\section*{Percolation slope of capacitor breakdown}

\textbf{The line under comment.} A capacitor film of thickness $d$ and area $S$ is held under constant stress and divided into cubic cells of edge $a$. It consists of $N=S/a^2$ columns, each a stack of $n=d/a$ cells. At time $t$ a cell is defective with probability $q=(t/\tau)^m$, and the film has broken down if some column is defective from top to bottom. If $F(t)$ is the probability of breakdown by time $t$, then at low defect density
\begin{equation}
1-F=(1-q^n)^N\simeq e^{-Nq^n}=\exp\!\left[-\left(\frac{t}{\eta}\right)^{b}\right],
\qquad b=\frac{md}{a},\qquad \eta=\tau\left(\frac{S}{a^2}\right)^{-1/b}.
\label{main}
\end{equation}

\paragraph{1. ``Divided into cubic cells.''}
The numbers $n$ and $N$ count things, so $d$ is taken as a whole multiple of $a$, and $S$ as a whole multiple of $a^2$, with $N>1$. A column runs straight from one electrode to the other. Defective cells that would connect the electrodes by stepping sideways from column to column do not count as breakdown here. This is what it means for the columns to act independently: whether a column conducts depends on its own $n$ cells and on no others.

\paragraph{2. ``Defective with probability $(t/\tau)^m$.''}
Four premises are packed into this phrase. Number the columns by $i=1,\dots,N$ and the cells of a column by $j=1,\dots,n$. Cell $(i,j)$ turns defective at a random time $T_{ij}$. The premises are:
\begin{itemize}
\item all $T_{ij}$ have the same distribution,
\begin{equation}
P(T_{ij}\le t)=q(t)=\left(\frac{t}{\tau}\right)^m,\qquad 0\le t\le\tau,\quad m>0;
\label{cell}
\end{equation}
\item the $nN$ times are mutually independent;
\item a defective cell stays defective;
\item $m$ and $\tau$ do not change during the stress.
\end{itemize}
The time $\tau$ belongs to the cell: at $t=\tau$ the probability in \eqref{cell} reaches one. It is not the life of the film. All statements below refer to $0<t<\tau$, where $0<q<1$.

\paragraph{3. ``Has broken down.''}
The line speaks of the state of the film at time $t$, while a lifetime is the moment of a first event. The third premise joins the two. Because defects are permanent, a column that is complete at one time is complete at all later times. Column $i$ becomes complete when its last cell fails, and the film breaks down when its first column becomes complete. The film life is therefore
\begin{equation}
T=\min_{1\le i\le N}\;\max_{1\le j\le n}T_{ij}.
\label{minmax}
\end{equation}
The event $T\le t$ is the same as the event that a complete column exists at time $t$. Thus $F(t)=P(T\le t)$ follows from the state at time $t$ alone. If defects could heal, a column might be complete earlier and incomplete at $t$, and this identification would be lost.

\paragraph{4. The inner power, $q^n$.}
A maximum lies below $t$ exactly when every member does. By independence of the cells in a column,
\begin{equation}
p(t)\equiv P\!\left(\max_jT_{ij}\le t\right)=\prod_{j=1}^{n}P(T_{ij}\le t)=q^n=\left(\frac{t}{\tau}\right)^{mn}.
\label{column}
\end{equation}
The exponent $mn=md/a$ is already the $b$ of the result. It arises in a single column, before any area has been considered.

\paragraph{5. The outer power, $(1-q^n)^N$.}
A minimum lies above $t$ exactly when every member does. Different columns share no cell, so their completion times are independent, and
\begin{equation}
1-F(t)=\prod_{i=1}^{N}\bigl[1-p(t)\bigr]=\bigl[1-p(t)\bigr]^N.
\label{survival}
\end{equation}
No approximation has entered so far. The two powers play different parts: all cells of a column must fail, which multiplies probabilities of failure, while all columns must hold, which multiplies probabilities of survival.

\paragraph{6. The sign $\simeq$.}
Write the survival probability as $e^{-N\ell}$ with
\begin{equation}
\ell(p)=-\ln(1-p)=\int_0^p\frac{dy}{1-y}.
\label{ell}
\end{equation}
On the interval of integration the integrand lies between $1$ and $1/(1-p)$. Hence
\begin{equation}
p\le\ell(p)\le\frac{p}{1-p},
\qquad
0\le\ell(p)-p\le\frac{p^2}{1-p}.
\label{bounds}
\end{equation}
The approximation consists in replacing $\ell$ by $p$. It gives the distribution
\begin{equation}
G(t)=1-e^{-Np(t)}.
\label{G}
\end{equation}
Since $\ell\ge p$, the replacement never overstates the probability of breakdown: $G\le F$.

\paragraph{7. ``At low defect density.''}
Three quantities might be meant to be small: the cell probability $q$, the column probability $p=q^n$, or the expected number $Np$ of complete columns. An error bound decides. From \eqref{survival} and \eqref{G},
\begin{equation}
F-G=e^{-Np}\left[1-e^{-N(\ell-p)}\right]\le e^{-Np}\,N(\ell-p)\le e^{-Np}\,\frac{Np^2}{1-p},
\label{difference}
\end{equation}
where the first inequality is $1-e^{-y}\le y$ and the second is \eqref{bounds}. On the other side, $e^{y}-1\ge y$ gives
\begin{equation}
G=e^{-Np}\left(e^{Np}-1\right)\ge e^{-Np}\,Np .
\label{Glow}
\end{equation}
Division leaves a bound from which $N$ has disappeared:
\begin{equation}
0\le\frac{F-G}{G}\le\frac{p}{1-p}.
\label{relative}
\end{equation}
A small $p$ is therefore sufficient. A small $q$ ensures it, because $p=q^n\le q$. The product $Np$ need not be small, so the result is not confined to the first few failures in a population of capacitors.

\paragraph{8. ``Weibull.''}
The convention used here is that a Weibull distribution with slope $b$ and scale life $\eta$ has survival probability $\exp[-(t/\eta)^b]$. Insert \eqref{column} into \eqref{G} and ask for the same function of $t$:
\begin{equation}
N\left(\frac{t}{\tau}\right)^{mn}=\left(\frac{t}{\eta}\right)^{b}
\quad\text{for all } t .
\label{match}
\end{equation}
Equal powers of $t$ require $b=mn=md/a$. Equal coefficients then require $N\tau^{-b}=\eta^{-b}$, so that
\begin{equation}
\eta=\tau N^{-1/b}=\tau\left(\frac{S}{a^2}\right)^{-1/b}.
\label{eta}
\end{equation}
The minus sign in the exponent follows from this last step: more columns mean more chances to fail, and $\eta<\tau$ because $N>1$. At $t=\eta$ the Weibull law gives $G=1-1/e$, whatever the slope. There $p=1/N$, and the bound \eqref{relative} becomes $1/(N-1)$. Since $p/(1-p)$ grows with $t$, the relative error stays below this value at all earlier times too.

\paragraph{9. ``Slope.''}
The name refers to a plot of
\begin{equation}
W=\ln\bigl[-\ln(1-F)\bigr]
\label{W}
\end{equation}
against $\ln t$. For the Weibull law, $W=b\ln t-b\ln\eta$, a straight line of slope $b$. For the unapproximated law \eqref{survival}, $W=\ln N+\ln\ell(p)$. With $d\ell/dp=1/(1-p)$ and $dp/d\ln t=bp$, the chain rule gives
\begin{equation}
\frac{dW}{d\ln t}=\frac{1}{\ell(p)}\,\frac{1}{1-p}\,bp
=b\,\frac{p}{(1-p)\,\ell(p)} .
\label{localslope}
\end{equation}
The bounds \eqref{bounds} on $\ell$ turn this into
\begin{equation}
b\le\frac{dW}{d\ln t}\le\frac{b}{1-p}.
\label{slopebounds}
\end{equation}
This step is needed because closeness of two functions does not by itself imply closeness of their derivatives. Here the derivative is controlled directly, and the slope tends to $b$ as $p\to0$.

\paragraph{10. ``$m$ times $d/a$.''}
The two factors have separate origins, which appear when the film's age is measured by its defect content instead of by time. Let $Q=q(T)$ be the cell probability reached at the moment of breakdown. Since $q$ increases with $t$, the event $Q\le y$ is the event that breakdown occurs no later than the time at which $q=y$. Equation \eqref{survival} then gives, for $0<y<1$,
\begin{equation}
P(Q\le y)=1-(1-y^n)^N\simeq1-e^{-Ny^n}.
\label{Q}
\end{equation}
On the scale of defect content, breakdown is a Weibull event of slope $n=d/a$. This part is geometry: it contains neither $m$ nor $\tau$. The substitution $y=(t/\tau)^m$ stretches the logarithmic axis, $\ln y=m\ln(t/\tau)$, and so multiplies the slope by $m$. This part is kinetics. The same separation gives the cell probability at the scale life,
\begin{equation}
q(\eta)=N^{-1/n}=\left(\frac{S}{a^2}\right)^{-a/d},
\label{qc}
\end{equation}
which again contains no kinetic parameter. It is not a sharp threshold. If every film broke at one fixed value of $q$, all films would break at the same time, and there would be no distribution of lives. The spread comes from the random failure times $T_{ij}$ of the cells, which fix the film life through \eqref{minmax}.

\paragraph{11. ``$S/a^2$.''}
Take two capacitors that differ in area alone, $S_1$ and $S_2$. At equal times they have the same $p$, so $W=\ln N+\ln\ell(p)$ yields
\begin{equation}
W_2(t)-W_1(t)=\ln\frac{S_2}{S_1}.
\label{areashift}
\end{equation}
This vertical shift needs no assumption of low defect density. In the Weibull law it amounts to a horizontal shift,
\begin{equation}
\frac{\eta_2}{\eta_1}=\left(\frac{S_2}{S_1}\right)^{-1/b}.
\label{area}
\end{equation}
The slope is untouched, because the area enters $Np$ as a factor and not as an exponent.

\paragraph{12. ``Thickness $d$.''}
Thickness acts twice. It sets the slope, and through the slope it sets how strongly area shortens life. With $m$, $\tau$, $a$ and $S$ held fixed,
\begin{equation}
\ln\frac{\eta}{\tau}=-\frac{a}{md}\,\ln\frac{S}{a^2}.
\label{thickness}
\end{equation}
The right-hand side is negative and shrinks in magnitude as $d$ grows, so a thinner film has both a smaller slope and a shorter scale life. Slopes at two thicknesses determine
\begin{equation}
\frac{b_2-b_1}{d_2-d_1}=\frac{m}{a},
\label{ratio}
\end{equation}
but not $m$ and $a$ separately, since $b$ depends on them through this ratio.

\paragraph{13. From scale life to an early percentile.}
The time $t_f$ by which a fraction $f$ of identical capacitors is expected to have broken follows by setting $G=f$:
\begin{equation}
t_f=\eta\,c^{1/b},\qquad c=-\ln(1-f).
\label{percentile}
\end{equation}
The unapproximated law requires $(1-p)^N=1-f$, hence $p=1-e^{-c/N}$, where the Weibull law has $p=c/N$. Since $1-e^{-y}\le y$, the unapproximated time is never later than \eqref{percentile}. For $f<1-1/e$ one has $c<1$, and a smaller $b$ then moves $t_f/\eta$ further below one. A thin film thus loses early life through $\eta$ and once more through the factor $c^{1/b}$.

\paragraph{14. Numbers for a node dielectric.}
Consider a model SiO$_2$ node dielectric with $d=$ 4 nm and $a=$ 1 nm on a square plate of side 1000 nm, under constant-voltage stress. The kinetic parameters are assumed: $m=$ 0.8 and $\tau=$ 50000 s. The results are those of this model film.

The counts are $n=$ 4 cells per column and $N=$ 1.00 × 10⁶ columns. The slope is
\begin{equation}
b=\frac{md}{a},\qquad\text{with the value 3.20,}
\end{equation}
and the scale life is
\begin{equation}
\eta=\tau N^{-1/b},\qquad\text{with the value 667 s.}
\end{equation}
At that time the cell probability \eqref{qc} is 3.16 percent, and the expected number of complete columns is $Nq^n=1$. The bound \eqref{relative} limits the relative error of the Weibull probability at $t=\eta$ to 1.00 parts per million.

For a failed fraction $f=$ 0.01, equation \eqref{percentile} gives $t_f=$ 158 s, which is 0.238 of the scale life.

The Weibull ordinate $\ln[-\ln(1-G)]$ is plotted against stress time for three film thicknesses, with $a=$ 1 nm, a plate side of 1000 nm, $m=$ 0.8 and $\tau=$ 50000 s held fixed. Each film gives a straight line of slope $b$ in $\ln t$, which crosses zero at its scale life $\eta$. The thinner the film, the flatter its line and the earlier this crossing.

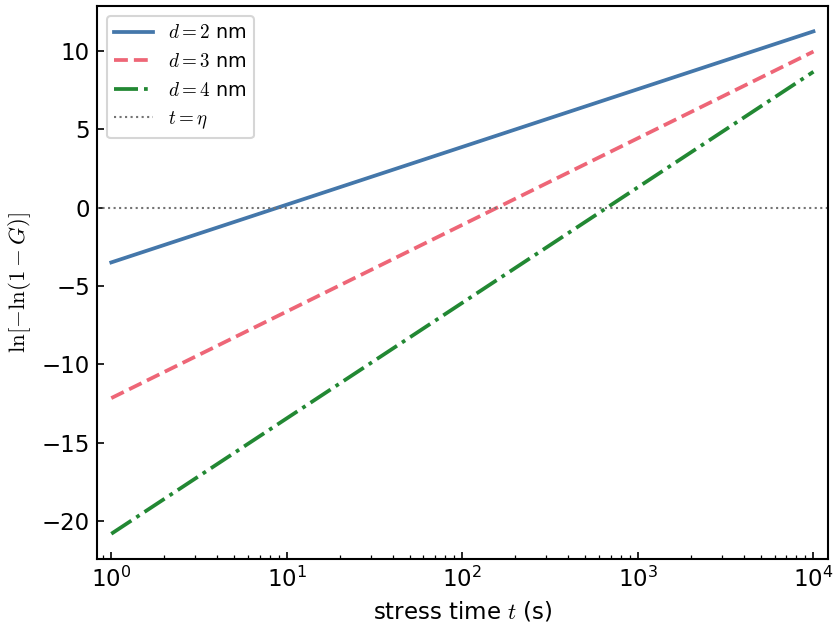

